# Anisotropic $R^{-6}$ dispersion of linear molecules: a wrong attempt and its repair

**1. At the starting formula.** Atomic units are used ($\hbar=e=m_e=4\pi\varepsilon_0=1$), with lengths in bohr, $a_0$, and energies in hartree, $E_h$. The partners A and B have fixed nuclei and nondegenerate ground states. Overlap, retardation and multipoles beyond the dipole are omitted. Second-order perturbation theory then gives the dispersion energy

$$E=-\frac{1}{2\pi}\int_0^\infty \mathrm{Tr}\,[T\alpha_A(i\omega)\,T\alpha_B(i\omega)]\,d\omega,\qquad T=\frac{t}{R^3},\quad t=3\mathbf n\mathbf n^{\mathsf T}-\mathbf 1. \tag{1}$$

Here $R$ is the distance, $\mathbf n$ the unit vector from A to B, and $\alpha(i\omega)$ the polarizability tensor at imaginary frequency. We write $W=-ER^6$, so that a larger $W$ means stronger attraction.

**2. At the word "anisotropy".** A linear molecule with unit axis $\mathbf u$ has

$$\alpha=\bar\alpha\,\mathbf 1+\Delta\,Q,\qquad Q=\mathbf u\mathbf u^{\mathsf T}-\tfrac13\mathbf 1,$$

where $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$ and $\Delta=\alpha_\parallel-\alpha_\perp$. Its relative anisotropy is a function of frequency,

$$\kappa(\omega)=\frac{\Delta}{3\bar\alpha}=\frac{\alpha_\parallel(i\omega)-\alpha_\perp(i\omega)}{\alpha_\parallel(i\omega)+2\alpha_\perp(i\omega)},$$

with the static value $\kappa_0=\kappa(0)$.

**3. At the angular factors.** Let $\theta_A$ and $\theta_B$ be the angles of the axes with $\mathbf n$, and $\phi$ the difference of their azimuths about $\mathbf n$. Abbreviate $P_A=P_2(\cos\theta_A)=(3\cos^2\theta_A-1)/2$, and likewise $P_B$. From $t^2=3\mathbf n\mathbf n^{\mathsf T}+\mathbf 1$ follow $\mathrm{Tr}\,t^2=6$ and $\mathrm{Tr}[t^2Q_A]=2P_A$. Multiplying out both $Q$ tensors gives

$$g\equiv\mathrm{Tr}[tQ_AtQ_B]=(2\cos\theta_A\cos\theta_B-\sin\theta_A\sin\theta_B\cos\phi)^2-\cos^2\theta_A-\cos^2\theta_B.$$

The square is $(\mathbf u_A^{\mathsf T}t\,\mathbf u_B)^2$, and the last two terms come from the $-\tfrac13\mathbf 1$ in each $Q$. At each frequency, therefore,

$$\mathrm{Tr}[t\alpha_At\alpha_B]=6\bar\alpha_A\bar\alpha_B+2\Delta_A\bar\alpha_BP_A+2\bar\alpha_A\Delta_BP_B+\Delta_A\Delta_B\,g. \tag{2}$$

Three geometries will be compared:

| Geometry | $\theta_A,\ \theta_B$ | $\phi$ | $P_A+P_B$ | $g$ |
|---|---|---|---|---|
| linear (L) | $0,\ 0$ | any | $2$ | $2$ |
| T-shaped (T) | $0,\ \pi/2$ | any | $1/2$ | $-1$ |
| crossed (X) | $\pi/2,\ \pi/2$ | $\pi/2$ | $-1$ | $0$ |

**4. At the example, H₂–H₂.** Each molecule is modelled by $N$ = 2 electrons with one resonance per direction:

$$\alpha_k(i\omega)=\frac{a_k}{1+\omega^2/\omega_k^2},\qquad k=\parallel,\perp.$$

The static polarizabilities are assumed parameters, $a_\parallel$ = 6.5 $a_0^3$ and $a_\perp$ = 4.5 $a_0^3$, so all numbers below are the model's. They give $\kappa_0$ = 0.129.

For nonrelativistic electrons in a local potential, the Thomas–Reiche–Kuhn sum rule makes the oscillator strengths add up to $N$ in each direction, so that $\omega^2\alpha_k(i\omega)\to N$ as $\omega\to\infty$. This fixes the mean frequencies $\omega_k=\sqrt{N/a_k}$ at $\omega_\parallel$ = 0.555 and $\omega_\perp$ = 0.667 atomic units. With $\alpha_k=N/(\omega_k^2+\omega^2)$, partial fractions give

$$J_{kl}\equiv\frac1{2\pi}\int_0^\infty\alpha_k\alpha_l\,d\omega=\frac{N^2}{4\omega_k\omega_l(\omega_k+\omega_l)},$$

which extends to equal frequencies by continuity. The first term of (2) contributes to $W$ the isotropic coefficient

$$C_6=\frac3\pi\int_0^\infty\bar\alpha_A\bar\alpha_B\,d\omega=\tfrac23S,\qquad S=J_{\parallel\parallel}+4J_{\parallel\perp}+4J_{\perp\perp},$$

so $C_6$ = 12.4 $E_ha_0^6$.

**5. The wrong attempt.** The following argument is wrong, and so is its answer. Treat the anisotropy as a fixed property of the molecule's shape, and take it from the static polarizabilities:

$$\Delta(i\omega)=3\kappa_0\,\bar\alpha(i\omega).\qquad\text{(wrong)} \tag{3}$$

Every term of (2) is then proportional to $\bar\alpha^2$, and the integral (1) becomes

$$W^{\rm wrong}=C_6\left[1+\kappa_0(P_A+P_B)+\tfrac32\kappa_0^2\,g\right].\qquad\text{(wrong)} \tag{4}$$

In units of $E_ha_0^6$, this yields the wrong values 16.2 for L, 12.8 for T and 10.8 for X.

**6. The symptom.** Since $Q$ averages to zero over orientations, (4) has the correct orientational average $C_6$, and a check has to use individual geometries. Put $\mathbf n$ along $z$, so that $t=\mathrm{diag}(-1,-1,2)$. In L, T and X both polarizability tensors can be taken diagonal in this frame, and (1) gives directly

$$W_L=4J_{\parallel\parallel}+2J_{\perp\perp},\qquad W_T=5J_{\parallel\perp}+J_{\perp\perp},\qquad W_X=2J_{\parallel\perp}+4J_{\perp\perp}. \tag{5}$$

Hence

$$5W_X-2W_T=18J_{\perp\perp}.$$

This combination contains no parallel response, so it must stay fixed when $a_\parallel$ changes at fixed $a_\perp$. Its value is 30.4 $E_ha_0^6$.

Equation (4) gives $3C_6(1-\kappa_0)^2$ for the same combination. That agrees when $a_\parallel=a_\perp$, but falls to 28.1 $E_ha_0^6$ when $a_\parallel$ is raised to 6.5 $a_0^3$. The attempt has made a purely perpendicular quantity depend on the parallel polarizability.

**7. The faulty line.** The fault is (3), which holds at $\omega=0$ but was used under an integral over all frequencies. It amounts to setting $\alpha_\parallel=(1+2\kappa_0)\bar\alpha$ and $\alpha_\perp=(1-\kappa_0)\bar\alpha$. Both components then have the same frequency dependence, which for single resonances requires $\omega_\parallel=\omega_\perp$.

In the sum rule these two expressions would count 2.52 electrons along the axis and 1.74 across it, although both counts must equal 2. Equal counts force $\kappa(\omega)\to0$ at high frequency. Inserting the model's $\alpha_k$ into the definition of $\kappa$ shows the decay:

$$\kappa(\omega)=\frac{\kappa_0}{1+\omega^2/\omega_c^2},\qquad \omega_c^2=\frac{\omega_\perp^2+2\omega_\parallel^2}{3}. \tag{6}$$

**8. The mended derivation.** Keep $\Delta=3\kappa(\omega)\bar\alpha$ inside the integral, and define an average with the positive weight $\bar\alpha_A\bar\alpha_B$:

$$\langle F\rangle=\frac{\int_0^\infty F(\omega)\,\bar\alpha_A\bar\alpha_B\,d\omega}{\int_0^\infty\bar\alpha_A\bar\alpha_B\,d\omega}.$$

Integrating (2) term by term gives

$$\boxed{E=-\frac{C_6}{R^6}\left[1+\Gamma_AP_A+\Gamma_BP_B+\tfrac32\Lambda\,g\right]} \tag{7}$$

with $\Gamma_A=\langle\kappa_A\rangle$, $\Gamma_B=\langle\kappa_B\rangle$ and $\Lambda=\langle\kappa_A\kappa_B\rangle$. This rests on the premises of comment 1 and on axial symmetry; the resonance model has not entered.

If B is a spherical atom, $\kappa_B=0$ and

$$E=-\frac{C_6}{R^6}\left[1+\Gamma_AP_2(\cos\theta_A)\right].$$

The coefficient $\Gamma_A$ belongs to the pair, because the atom's polarizability enters the weight.

**9. At the coefficients for two like molecules.** Now $\Gamma_A=\Gamma_B=\Gamma$. Expanding $\Delta\bar\alpha$ and $\Delta^2$ in components gives

$$\Gamma=\frac{J_{\parallel\parallel}+J_{\parallel\perp}-2J_{\perp\perp}}{S},\qquad \Lambda=\frac{J_{\parallel\parallel}-2J_{\parallel\perp}+J_{\perp\perp}}{S}.$$

With these, (7) reproduces all three expressions (5), and the symptom disappears.

By (6), $0<\kappa(\omega)<\kappa_0$ for $\omega>0$, so $\Gamma<\kappa_0$ and $\Lambda<\kappa_0^2$. The model gives $\Gamma$ = 0.0954 against $\kappa_0$ = 0.129, and $\Lambda$ = 0.0102 against $\kappa_0^2$ = 0.0166. Moreover, $\Lambda-\Gamma^2$ is the variance of a nonconstant function and is positive. No single adjusted value of $\kappa_0$ in (4) can therefore mend both anisotropic terms.

**10. The size of the error.** The attempt overestimates $\Gamma$ by 35% and $\Lambda$ by 63%. The consequences for $W$, in units of $E_ha_0^6$, are:

| Geometry | Mended formula | Mended $W$ | Wrong $W$ | Relative error (%) |
|---|---|---|---|---|
| L | $C_6(1+2\Gamma+3\Lambda)$ | 15.09 | 16.16 | 7.1 |
| T | $C_6(1+\tfrac12\Gamma-\tfrac32\Lambda)$ | 12.76 | 12.85 | 0.7 |
| X | $C_6(1-\Gamma)$ | 11.18 | 10.76 | -3.7 |

The two overestimates add in L and partly cancel in T, which has the smallest error. In X the overestimate of $\Gamma$ makes the attraction too weak.

The attraction $W$ in the three geometries is plotted against $a_\parallel$, from the mended formula (7) and from the wrong formula (4), with $a_\perp$ = 4.5 $a_0^3$ and $N$ = 2 held fixed. All curves start together at $a_\parallel=a_\perp$. As $a_\parallel$ grows, the attempt lies increasingly too high for L and too low for X, while the two curves for T nearly coincide, so a test on that geometry alone would hardly reveal the fault.

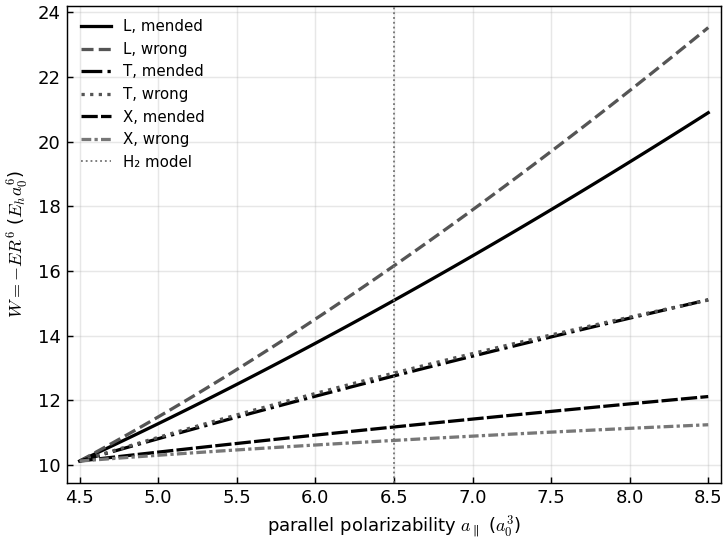

The isotropic term drops out of the difference $W_L-W_X=3C_6(\Gamma+\Lambda)$. At $R$ = 10 $a_0$, the dispersion energy of the linear pair lies 0.107 meV below that of the crossed pair. The attempt gives 0.147 meV, which is 38% too much.

**11. At the limit of weak anisotropy.** As $a_\parallel\to a_\perp$, the frequencies $\omega_\parallel$ and $\omega_c$ tend to $\omega_\perp$. With $x=\omega/\omega_\perp$, the weight becomes proportional to $(1+x^2)^{-2}$ and $\kappa/\kappa_0$ becomes $(1+x^2)^{-1}$. The integrals of $(1+x^2)^{-m}$ from $0$ to $\infty$ are $\pi/4$, $3\pi/16$ and $5\pi/32$ for $m=2,3,4$, so

$$\frac{\Gamma}{\kappa_0}\to\frac34,\qquad\frac{\Lambda}{\kappa_0^2}\to\frac58.$$

In this model the relative error of the coefficients thus survives as the anisotropy vanishes: the static value overestimates $\Gamma$ by one third and $\Lambda$ by three fifths.